# How does SiH₃ sticking respond to flux, temperature and surface reactivity during growth on foil?

I am modelling the growth of hydrogenated amorphous silicon for a thin-film transistor on polymer foil at 100 °C. An SiH₃ radical abstracts hydrogen from a passivated site with probability $p_a$ and sticks to a dangling bond with probability $p_s$. What happens to the sticking probability and the growth rate if I

1. double the radical flux,
2. halve $p_s$,
3. double $p_a$,
4. cool the foil to 60 °C,
5. add a flux of atomic hydrogen?

Can I predict sign and size before calculating?

## Answer

**Model.** Take $N_s$ equivalent, independent sites per unit area, a fraction $\theta$ of them dangling bonds. Radicals arrive with flux $\Gamma$, try one random site each, and return to the gas if they do not react. Abstraction releases SiH₄ and leaves a dangling bond. Sticking adds one silicon atom and restores a passivated site. Assume that cross-linking, which releases surplus hydrogen as H₂, changes neither $N_s$ nor $\theta$, and that no other process acts on the sites. Then

$$\frac{d\theta}{dt}=\frac{\Gamma}{N_s}\left[p_a(1-\theta)-p_s\theta\right].$$

The coverage relaxes exponentially, with time constant $\tau=N_s/[\Gamma(p_a+p_s)]$, to

$$\theta_0=\frac{p_a}{p_a+p_s}.$$

Per incident radical, the sticking probability is $s=p_s\theta$, and the total loss probability is $\beta=p_s\theta+p_a(1-\theta)$. In the steady state the two terms of $\beta$ are equal, so

$$s_0=\frac{p_ap_s}{p_a+p_s},\qquad \beta_0=2s_0 .$$

A film with silicon number density $n$ grows at the rate $G=s\Gamma/n$.

For the numbers, assume $p_a$ = 0.04 and $p_s$ = 0.8 at 100 °C, $\Gamma$ = 1.0 × 10¹⁶ cm⁻² s⁻¹, $N_s$ = 1.0 × 10¹⁵ cm⁻² and $n$ = 5.0 × 10²² cm⁻³. All numerical results belong to this model surface. Its baseline is $\theta_0$ = 0.0476, $s_0$ = 0.0381, $\beta_0$ = 0.0762, $G_0$ = 0.0762 nm/s and $\tau$ = 0.119 s.

**Prediction by reasoning.** Write the result as

$$\frac1{s_0}=\frac1{p_a}+\frac1{p_s}.$$

To gain one silicon atom, a site waits on average $1/p_a$ arrivals to be opened and then $1/p_s$ arrivals to be filled. These waits take the fractions $1-\theta_0$ and $\theta_0$ of the cycle. Differentiation shows that each step influences $s_0$ in proportion to its share:

$$d\ln s_0=(1-\theta_0)\,d\ln p_a+\theta_0\,d\ln p_s .$$

Here abstraction has the weight 0.952 and sticking the weight 0.0476. The first four responses follow.

1. **Doubled flux.** Opening and filling speed up alike. The steady $\theta$, $s$ and $\beta$ are unchanged, $G$ doubles and $\tau$ halves.
2. **Halved $p_s$.** The short wait doubles, so $s$ falls by a fraction close to $\theta_0$. Since $s=p_s\theta$, the coverage must nearly double.
3. **Doubled $p_a$.** The long wait halves, so $s$ and $\theta$ both nearly double.
4. **Cooling.** Assume $p_a\propto e^{-E_a/k_BT}$ with $E_a$ = 0.1 eV and a temperature-independent $p_s$. Cooling lengthens the long wait and lowers $s$. The apparent activation energy at the baseline is $-d\ln s_0/d(1/k_BT)=(1-\theta_0)E_a$ = 95.2 meV, so $s$ falls by nearly the same factor as $p_a$.

**Calculation.** Let $p_a\to ap_a$ and $p_s\to bp_s$, and mark the new steady values with primes. Substitution gives

$$\frac{s'}{s_0}=\left[\frac{1-\theta_0}{a}+\frac{\theta_0}{b}\right]^{-1},\qquad \frac{\theta'}{\theta_0}=\frac1b\,\frac{s'}{s_0}.$$

Holding the weights fixed in the differential rule gives instead the estimate $s'/s_0\approx a^{1-\theta_0}b^{\theta_0}$. This is a weighted geometric mean of $a$ and $b$, while the full result is the corresponding harmonic mean. By the inequality of the means, the estimate is an upper bound.

The ratio $s'/s_0$ is plotted with its estimate as one probability is scaled and the other stays at its baseline value, $p_a$ = 0.04 or $p_s$ = 0.8. Near the baseline the estimates follow the full result closely, with $s$ almost proportional to $p_a$ and almost independent of $p_s$. The two waits become equal at $a$ = 20 or $b$ = 0.05; farther from the baseline, sticking limits the cycle and the estimates lie far too high.

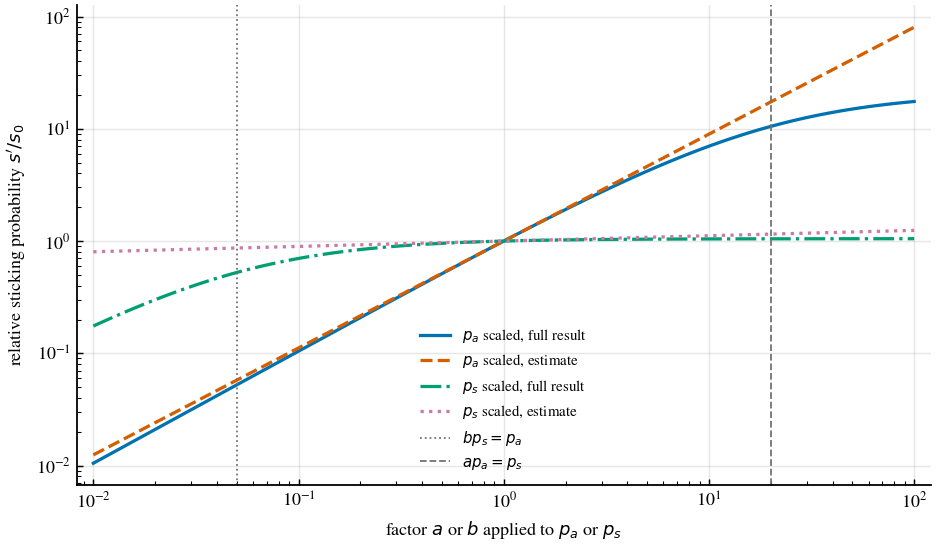

Cooling from the absolute temperature $T_0$ to $T_1$ has $b=1$ and

$$a=\exp\left[-\frac{E_a}{k_B}\left(\frac1{T_1}-\frac1{T_0}\right)\right],$$

which equals 0.688 here.

| Change | Estimated $s'/s_0$ | Calculated $s'/s_0$ | $\theta'/\theta_0$ | $\beta'$ | $G'/G_0$ |
|---|---|---|---|---|---|
| Flux doubled | 1 | 1 | 1 | 0.0762 | 2 |
| $p_s$ halved | 0.968 | 0.955 | 1.91 | 0.0727 | 0.955 |
| $p_a$ doubled | 1.94 | 1.91 | 1.91 | 0.145 | 1.91 |
| Cooled to 60 °C | 0.701 | 0.699 | 0.699 | 0.0532 | 0.699 |

Each estimate lies within 2 percent of the calculated ratio. To recover the baseline growth rate on the cooler foil, multiply the flux by 1.43. In all four cases $\beta'=2s'$, so half of the consumed radicals deposit their silicon in the film.

**Atomic hydrogen.** For the fifth change, add a hydrogen flux $r\Gamma$. Let an atom abstract from a passivated site with probability $q_a$ and passivate a dangling bond with probability $q_s$, without etching silicon. Acting alone, the atoms would set the coverage to $\theta_H=q_a/(q_a+q_s)$. They therefore pull $\theta$ toward $\theta_H$, and $s$ rises if $\theta_H>\theta_0$ and falls if $\theta_H<\theta_0$.

In the rate equation, $p_a$ becomes $p_a+rq_a$ and $p_s$ becomes $p_s+rq_s$, so

$$\theta'=\frac{(p_a+p_s)\,\theta_0+r(q_a+q_s)\,\theta_H}{p_a+p_s+r(q_a+q_s)}.$$

This weighted mean confirms the predicted sign. The definitions of $s$ and $\beta$ for SiH₃ are unchanged and give

$$s'=p_s\theta',\qquad \beta'-2s'=(p_a+p_s)(\theta_0-\theta').$$

Assume $q_a$ = 0.1, $q_s$ = 0.5 and $r$ = 1. Then $\theta_H$ = 0.167 exceeds $\theta_0$, the coverage rises to 0.0972, and $s$ and $G$ grow by the factor 2.04. The ratio $\beta'/s'$ drops from 2 to 1.46, because hydrogen atoms now open some of the sites that the radicals fill.

The coverage now depends on the flux ratio $r$. Doubling the SiH₃ flux at fixed hydrogen flux halves $r$ and lowers $s$ from 0.0778 to 0.0632, so the growth rate rises by the factor 1.62 instead of 2.